These are errors in the mean energy of a model insulator's lower band on a hexagonal lattice. Each $N\times N$ mesh of k points is compared with a dense 48 × 48 mesh. The shift $s$ slides the whole mesh; $s=1$ is one full step.

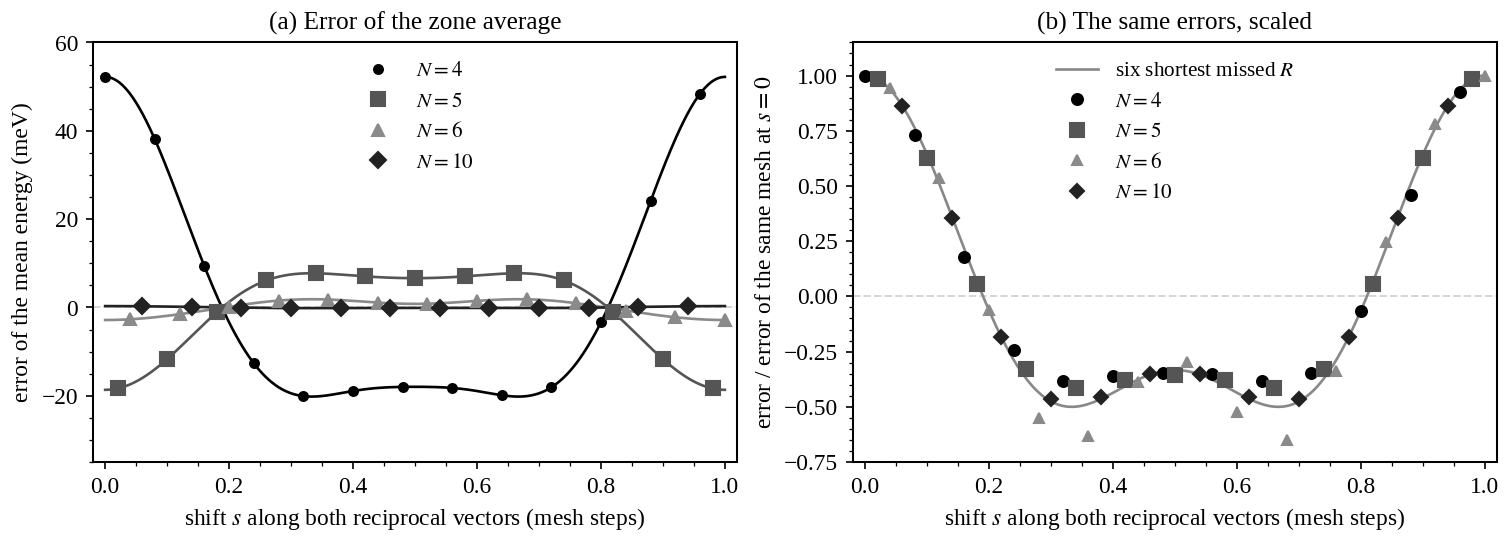

**1. For $N=4$, what does a half-step shift buy?**

In (a), compare the black curve's height at the left edge with its height at the centre. The sign flips and the size drops to about a third, with the same 16 points.

**2. Why do such different meshes share one shape in (b)?**

Write the band as a sum of waves $\cos(\mathbf k\cdot\mathbf R)$, with $\mathbf R$ a lattice vector. An unshifted mesh mistakes a wave for a constant if $\mathbf R=N(n_1\mathbf a_1+n_2\mathbf a_2)$, where $\mathbf a_1,\mathbf a_2$ are the primitive vectors and $n_1,n_2$ integers. Shifting turns its phase by $2\pi s(n_1+n_2)$. For the six shortest missed vectors, $n_1+n_2$ is $\pm1$ four times and $\pm2$ twice, giving

$$\frac{2\cos 2\pi s+\cos 4\pi s}{3}.$$

$N$ sets the error's size and sign, but drops out of this pattern. At $s=\tfrac12$ it gives $-\tfrac13$, as found above.

**3. Near $s=\tfrac13$, which mesh strays furthest from the line in (b)? Is it the least accurate there?**

The $N=6$ triangles stray furthest, yet in (a) their error is only about 2 meV. The least accurate mesh is $N=4$, about 20 meV off. Panel (b) divides each error by the same mesh's unshifted error, 2.8 meV for $N=6$ but 52 meV for $N=4$, so it compares shapes, not accuracy. Distance from the line shows the influence of longer missed vectors.

**4. Should you park the $N=4$ mesh at its first zero crossing in (a)?**

There the six shortest waves nearly cancel, so 16 points do very well. But the shift breaks symmetry: only swapping the two mesh indices still pairs points. Four points lie on the diagonal and twelve form pairs, leaving $4+12/2=10$ energies to compute. An unshifted 8 × 8 mesh also needs just 10, thanks to its full symmetry, and errs by only 0.4 meV. Count distinct points before choosing a shift.

A run of the calculation behind this needed 0.16 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
